Question: When does the edge of a spun resist puddle turn into a vertical front?

I have a thick SU-8 puddle on a wafer, flat in the middle and with a steep outer edge, and I spin it. I model it as a Newtonian liquid of density ρ and viscosity η at angular speed ω, with κ = ρω²/(3η). The initial thickness h₀(r₀) is not uniform. How do a given thickness and its radius evolve, and which initial slopes steepen into a shock? I would like to see it derived in two different ways, with numbers for one model puddle.

Answer

Follow the curves in the (r, t) plane that carry thickness information outward, the characteristics. The one that starts at radius r₀ obeys

r = r₀ S^(3/4),  h = h₀ S^(−1/2),  S = 1 + 4κ h₀² t,

with h₀ taken at r₀. Write β(r₀) = d ln h₀ / d ln r₀ for the logarithmic slope of the initial profile. If β ≥ −2/3 everywhere, the profile stays smooth. If β < −2/3 at some r₀, a shock forms somewhere in the film no later than

t_c(r₀) = 1 / [2κ h₀² (−3β − 2)],

and the first shock forms at the smallest of these times, t_s.

A characteristic is not a parcel of liquid. It moves outward three times as fast as the depth-averaged liquid, as shown below.

THE FILM LAW BOTH ROUTES START FROM

Use the frame that rotates with the wafer. Let r be the distance from the axis, z the height above the wafer and h(r, t) the thickness, all axisymmetric. The premises are: constant ρ, η and ω; no evaporation; a thin film with small slopes; no slip at z = 0 and no shear stress at z = h. Inertia relative to the rotating frame, the Coriolis force, gravity and surface tension are left out.

The radial balance is then between viscous and centrifugal force:

η ∂²u/∂z² = −ρω² r.

Two integrations with the boundary conditions give

u = (ρω² r/η)(hz − z²/2).

The volume flow per unit length of circumference is the integral of u from 0 to h:

q = ρω² r h³/(3η) = κ r h³.

The depth-averaged velocity is q/h = κ r h².

The initial profile h₀ is taken as positive, bounded and continuously differentiable, and 1/t_c is assumed to reach a largest value wherever β < −2/3 occurs. "Shock" means that ∂h/∂r diverges at a finite time.

ROUTE 1: CHARACTERISTICS OF THE LOCAL EQUATION

Step 1. The equation. The volume in a ring between r and r + dr changes by the difference of the flows through its two sides, so

r ∂h/∂t = −∂(r q)/∂r = −κ ∂(r² h³)/∂r.

Carry out the derivative and divide by r:

∂h/∂t + 3κ r h² ∂h/∂r = −2κ h³.

Step 2. The curves. Along a curve with dr/dt = 3κ r h², the left side is the total rate of change of h. The partial differential equation becomes a pair of ordinary ones:

dr/dt = 3κ r h²,  dh/dt = −2κ h³.

The first confirms the factor of three: the characteristic moves at 3κ r h², the average liquid at κ r h².

Step 3. Thickness. From the second equation,

d(h^(−2))/dt = −(2/h³) dh/dt = 4κ.

Hence h^(−2) = h₀^(−2) + 4κt, which is h = h₀ S^(−1/2).

Step 4. Radius. Insert h² = h₀²/S into the first equation:

d ln r/dt = 3κ h₀²/S.

Because dS/dt = 4κ h₀², the right side equals (3/4) d ln S/dt. With S = 1 at t = 0 this gives r = r₀ S^(3/4).

Step 5. Spacing of neighbours. Now compare characteristics with slightly different r₀ at the same t. Since S − 1 is proportional to h₀²,

d ln S / d ln r₀ = 2β (S − 1)/S.

Therefore

d ln r / d ln r₀ = 1 + (3/2) β (S − 1)/S = [1 + (1 + 3β/2)(S − 1)]/S,

d ln h / d ln r₀ = β − β (S − 1)/S = β/S.

Step 6. The slope carried along. Dividing the second by the first gives the logarithmic slope M = ∂ ln h/∂ ln r on the moving characteristic:

M = β / [1 + (1 + 3β/2)(S − 1)].

This formula contains all the cases:

• β > −2/3: the denominator grows with time, and M tends to 0 as t → ∞. The profile flattens in this logarithmic sense.
• β = −2/3: M keeps the value −2/3.
• β < −2/3: the denominator falls from 1 and reaches zero at a finite time. M then tends to −∞.

The zero lies at S − 1 = 2/(−3β − 2). With S − 1 = 4κ h₀² t, this is t = t_c(r₀) as stated at the top. At that moment h and r are finite and positive, so ∂h/∂r = M h/r diverges too.

Step 7. From one characteristic to the whole film. A smooth solution must contain every characteristic, so it cannot last beyond t_c(r₀) for any r₀ with β < −2/3. Conversely, before the smallest t_c the derivative dr/dr₀ is positive for every r₀. In addition r → 0 as r₀ → 0, and r ≥ r₀. Each radius is thus reached by one characteristic, and h is a smooth function of r. The smooth film therefore ends at t_s, the smallest t_c. If β ≥ −2/3 everywhere, dr/dr₀ stays positive for all t and no shock forms.

Why −2/3? From the solution, r^(2/3) h = r₀^(2/3) h₀ on each characteristic. A characteristic with a larger r^(2/3) h gains r^(4/3) faster, because

d(r^(4/3))/dt = 4κ r^(4/3) h² = 4κ (r^(2/3) h)².

An inner characteristic catches an outer one if it has the larger value of r^(2/3) h, so r₀^(2/3) h₀ must decrease outward. That is the condition 2/3 + β < 0.

ROUTE 2: A MINIMUM PRINCIPLE FOR THE ENCLOSED VOLUME

This route does not use the equation for ∂h/∂t, nor the solution found above. It works with the liquid inside a circle and obtains the solution from inequalities.

Step 1. Variables. Let X = r^(4/3), and define

U(X, t) = (4/3) ∫ r′ h(r′, t) dr′, taken from 0 to r.

The volume inside the circle of radius r is 3πU/2. Since dX/dr = (4/3) r^(1/3),

∂U/∂X = r^(2/3) h. Call this G; it is positive.

Liquid leaves the circle at the rate 2πr q, and there is no source on the axis. Hence

∂U/∂t = −(4/3) r q = −(4/3) κ r² h³ = −(4/3) κ G³.

The radius has dropped out of the law, which is the reason for choosing X.

Step 2. An inequality. For v ≥ 0 and G ≥ 0,

vG − (4/3)κ G³ ≤ L(v), with L(v) = v^(3/2)/(3√κ).

Proof: the derivative of the left side with respect to G is v − 4κ G². It changes from positive to negative at G = √v/(2√κ), where the left side equals (2/3)vG = v^(3/2)/(3√κ). Equality thus holds when v = 4κ G².

Step 3. An upper bound. Suppose the film is smooth, with bounded thickness, up to time t. Choose an end point X and any start Y with 0 < Y ≤ X, and join them by a path of constant speed v = (X − Y)/t. Along it

dU/dτ = ∂U/∂t + v ∂U/∂X = vG − (4/3)κ G³ ≤ L(v).

Integrate from 0 to t, with U₀ the initial U:

U(X, t) ≤ U₀(Y) + t L((X − Y)/t) = U₀(Y) + (X − Y)^(3/2)/(3√(κt)).

Call the right side F(Y; X, t).

Step 4. The bound is reached. From a start Y, follow the path whose speed is v = 4κ G² at each instant. As G² = X h² and h is bounded, this path exists up to time t. Let it end at X. Equality holds at each instant, so

U(X, t) = U₀(Y) + ∫ L(v) dτ, taken from 0 to t.

L is convex, and the mean of v is (X − Y)/t. Jensen's inequality then gives

U(X, t) ≥ U₀(Y) + t L((X − Y)/t) = F(Y; X, t).

Together with Step 3 this means U(X, t) = F(Y; X, t), and that Y minimises F for this X. Every start Y is therefore the minimiser for some end point X, as long as the film is smooth.

Step 5. The radius. Since G > 0, the path moves outward and 0 < Y < X. The minimum is interior, so ∂F/∂Y = 0. With G₀ = r₀^(2/3) h₀ and Y = r₀^(4/3),

G₀ = √(X − Y)/(2√(κt)),

X = Y + 4κt G₀².

In terms of radii, r^(4/3) = r₀^(4/3)(1 + 4κ h₀² t), which is r = r₀ S^(3/4).

Step 6. The thickness. Hold Y fixed and vary the end point. The difference F − U is nowhere negative and vanishes at X, so its derivative vanishes there:

G = ∂F/∂X = √(X − Y)/(2√(κt)) = G₀.

Thus r^(2/3) h = r₀^(2/3) h₀, and with r = r₀ S^(3/4) this gives h = h₀ S^(−1/2).

Step 7. The shock. At a minimum the second derivative cannot be negative. Using √(X − Y) = 2√(κt) G₀,

∂²F/∂Y² = dG₀/dY + 1/(4√(κt)√(X − Y)) = dG₀/dY + 1/(8κt G₀).

From d ln G₀ = (2/3 + β) d ln r₀ and d ln Y = (4/3) d ln r₀,

dG₀/dY = (G₀/Y)(2 + 3β)/4.

Multiply the second derivative by the positive quantity 8κt G₀ and use G₀²/Y = h₀²:

8κt G₀ ∂²F/∂Y² = 1 + 2κ h₀² t (2 + 3β) ≥ 0.

If β < −2/3, this requirement fails for t > 1/[2κ h₀²(−3β − 2)] = t_c(r₀). The assumption of a smooth film is then contradicted, so a shock has formed by t_c(r₀).

Step 8. The converse. Take t smaller than every t_c, or any t if β ≥ −2/3 everywhere. Then ∂²F/∂Y² > 0 at each stationary point. Two such minima would need a stationary maximum between them, so there is at most one. There is at least one, because ∂F/∂Y is negative as Y → 0 and positive as Y → X. The minimiser is therefore unique and varies smoothly with X and t. At it,

∂F/∂t = −(X − Y)^(3/2)/(6√κ t^(3/2)) = −(4/3)κ (∂F/∂X)³,

so the minimum satisfies the volume law of Step 1, and the film is smooth up to t_s.

The same minimum can be used to define the film after t_s. A start with t > t_c(r₀) is then no longer a minimiser, so its characteristic has been absorbed by a shock. U stays continuous in X, so no volume is concentrated at the jump.

A MODEL PUDDLE WITH A STEEP EDGE

The numbers below belong to a model liquid, not to a measured resist. Its assumed density is 1200 kg/m³ and its assumed viscosity 10 Pa s. The wafer turns at 50 rad/s, so κ = 1.00 × 10⁵ m⁻² s⁻¹.

For the puddle take

h₀ = H/√(1 + y), y = (r₀/a)^(4n/3),

with H = 0.5 mm, a = 30 mm and an assumed edge exponent n = 18. The thickness is near H for y ≪ 1 and falls through H/√2 at r₀ = a, where the slope dh₀/dr₀ is −0.0707. The profile has a thin tail and no contact line.

Differentiation gives β = −(2n/3) y/(1 + y). Insert it in t_c:

1/t_c = 4κ H² [(n − 1)y − 1]/(1 + y)².

The bracket is positive for y > 1/(n − 1). This is the steepening zone, r₀ > 26.7 mm. Setting the derivative with respect to y to zero gives y = (n + 1)/(n − 1), and hence

t_s = n/[κ H² (n − 1)²] = 2.49 s.

At this start 4κ h₀² t_s = 2/(n − 1), so S = (n + 1)/(n − 1). The front first becomes vertical at

r_s = a [(n + 1)/(n − 1)]^(3/4 + 3/(4n)) = 32.8 mm,

where the thickness is

h_s = H (n − 1)/√(2n(n + 1)) = 0.325 mm.

This radius lies on a wafer of radius 50 mm. Four characteristics show the bunching:

r₀ = 25 mm: β = −0.149, no t_c, since β > −2/3; r(t_s) = 29.5 mm
r₀ = 28 mm: β = −1.92, t_c = 6.32 s; r(t_s) = 32.3 mm
r₀ = 30 mm: β = −6, t_c = 2.50 s; r(t_s) = 32.8 mm
r₀ = 32 mm: β = −9.90, t_c = 4.12 s; r(t_s) = 33.0 mm

The last three start within 4 mm of each other and lie within 0.755 mm at t_s.

Which part of the puddle's edge sets the time of the first shock? The curve shows t_c against the starting radius r₀ in the steepening zone, with H = 0.5 mm, a = 30 mm, n = 18 and κ = 1.00 × 10⁵ m⁻² s⁻¹ held fixed. It touches t_s at r₀ = 30.1 mm and rises on both sides, so characteristics that start farther in or farther out have later t_c.

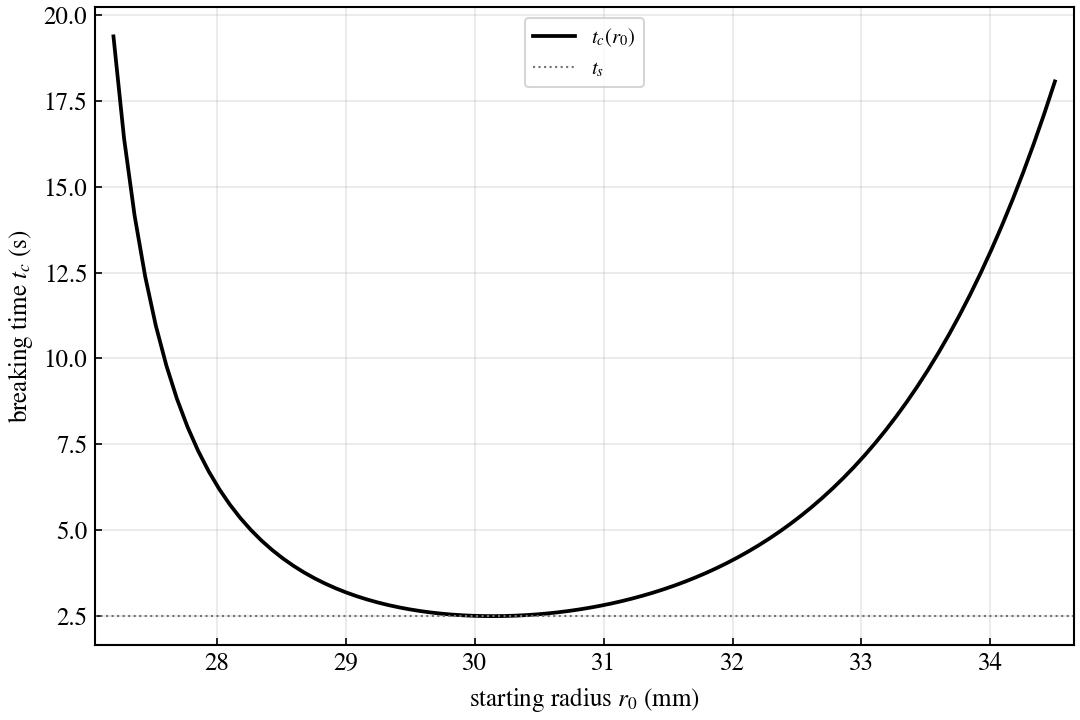

For a fixed shape, t_s is proportional to η/(ρω²H²), while r_s depends on a and n but not on the speed, the viscosity or H. Doubling ω makes the front form in a quarter of the time at the same radius.

WHAT EACH ROUTE ASSUMES

Both routes assume the flow law q = κ r h³, with all the premises listed for it, and conservation of liquid volume. They share these physical premises and differ in the mathematics that follows. Both also share one limit: a diverging slope contradicts the small-slope premise, so t_s is the breaking time of the film equation, and the shape of the front close to t_s needs forces that were left out.

Route 1 assumes that h is differentiable in r and t, so that the volume balance holds at each point. The solution along a characteristic and its t_c need h₀ and β at its own start, and no information from the axis. The statement about the whole film also needs h₀ bounded near the axis, so that the characteristics cover every radius.

Route 2 assumes that the volume inside each circle changes through the outer boundary alone, so it needs the film all the way to the axis, without a source there. It uses h > 0, bounded thickness and the convexity of L, which follows from the cubic flow law. It uses a differentiable h₀ for the second-derivative test. In return, the minimum gives a rule for continuing the film after the shock, which the smooth solution of Route 1 does not supply.